## Penetration or delay?

An electron far outside a closed core induces a dipole in it and gains the energy $-\alpha\langle r^{-4}\rangle/2$ (atomic units), where $\alpha$ is the core's polarizability and $r$ the electron's distance from the nucleus. For sodium's 4f electron, the direct dipole term of a second-order calculation falls 2% short of this. Perhaps the electron spends time inside the core, where the formula fails. Or perhaps the core, which needs a finite energy $\Delta$ to be excited, can't quite follow the electron's motion.

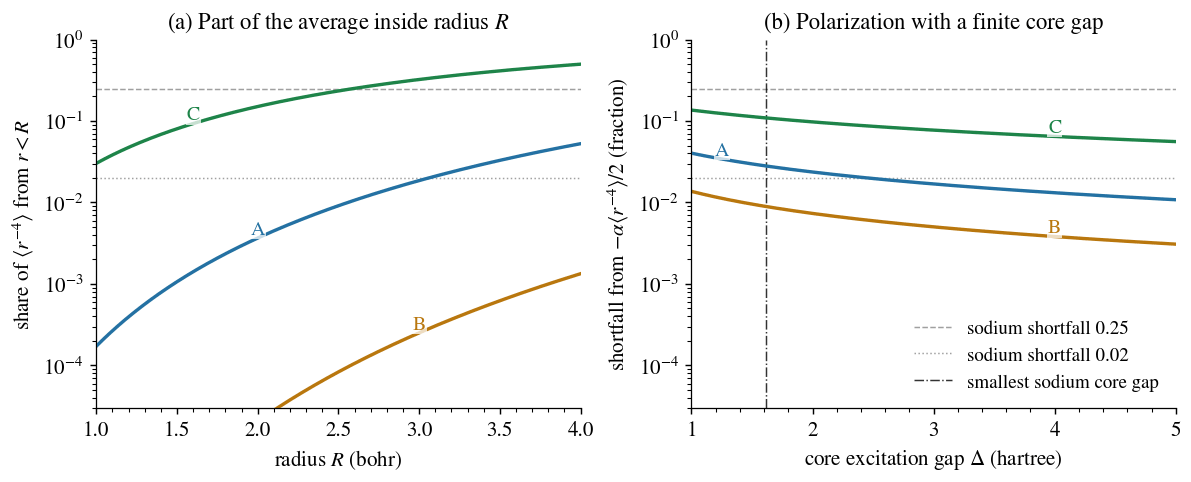

The figure models each explanation alone, with hydrogen-like orbitals: 3d (C), 4f (A) and 5g (B). Panel (a) supposes that everything inside a sharp radius $R$ is lost. Panel (b) keeps the electron outside and gives the core a single gap $\Delta$.

Follow the blue curve to the dotted line in each panel. Penetration accounts for the 2% if $R\approx3.1$ bohr, delay if $\Delta\approx2.5$ hartree. Each explanation has one adjustable number, so fitting 4f can't test it. That radius is suspicious: it lies well outside most of the core's charge and gives 3d a loss of 0.34, not the 0.25 found (dashed line). But the same $\Delta$ gives 3d only 0.09, so delay alone fails there too.

For a cleaner test, keep those two values and move down to the orange curve. In panel (b) the shortfall is still about 0.006. Read the corresponding value in panel (a): the drop is far steeper. Close to the nucleus, the contribution to $\langle r^{-4}\rangle$ grows as $r^{2l-2}$, so each step up in the orbital quantum number $l$ brings another factor $r^2$ that empties the core region. Delay has no such protection, because even a distant electron moves.

This gives the plan. Compute the same direct dipole term for sodium's 5g electron and divide it by $-\alpha\langle r^{-4}\rangle/2$, using the same orbital and the same core excitations in both. Keep the numerical error of the ratio below 0.001. A shortfall near 0.006 then points to delay; one too small to resolve points to penetration. A clear result in between would suggest that both contribute to the 2% in 4f.